# Fixed-point iteration near a lost solution

In CMOS latch-up, a parasitic npn and a parasitic pnp transistor drive each other's bases. In a two-transistor model with constant gains, the off state requires current balance at the npn base. The pnp collector current $I_{cp}$ and an injected current $I_i$ enter. Current leaves through the substrate resistance $R_s$ and as base current $I_{cn}/b_n$, where $I_{cn}$ is the npn collector current and $b_n$ its gain.

Each iteration takes the old base-emitter voltage $V_n$, evaluates the inflow (vertical move to a dashed curve), then solves for the voltage that drains it (horizontal move to the black line). Both runs start at 0.5 V, off the left edge.

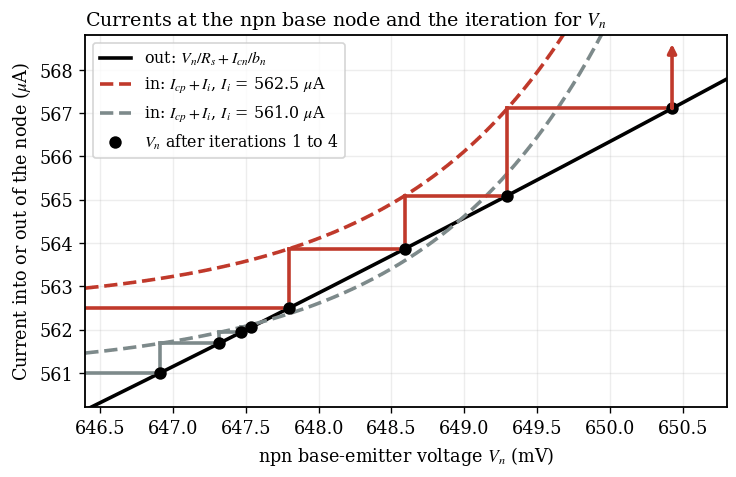

## What the injected current sets

Changing $I_i$ shifts the dashed curve vertically without changing its shape. The grey curve crosses the black line twice. Near a crossing, each iteration multiplies the error by the ratio of the slopes, dashed to black, which is the loop gain. The lower crossing therefore attracts and the upper one repels: a start to the right of the upper crossing runs away, although an off state exists.

The red curve has no crossing. Subtract its narrowest vertical gap to the black line from 562.5 µA, and you have the trigger current, the largest $I_i$ that permits an off state.

## What the tolerance sets

Follow the black dots along the red staircase from left to right and compare their horizontal spacings. The second is smaller than the first; the third is the largest. A shrinking step is thus no proof of convergence.

Each step equals the local vertical gap divided by the slope of the black line, about 1.7 µA/mV. Suppose the iteration stops once $V_n$ changes by less than 0.1 mV. It can then report an off state that does not exist whenever $I_i$ exceeds the trigger current by less than about

$$0.1\ \text{mV}\times 1.7\ \text{µA/mV}\approx 0.2\ \text{µA}.$$

A tighter tolerance narrows this false band in proportion, at the cost of more iterations through the gap.

Time and hardware: the calculation behind this took 0.04 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
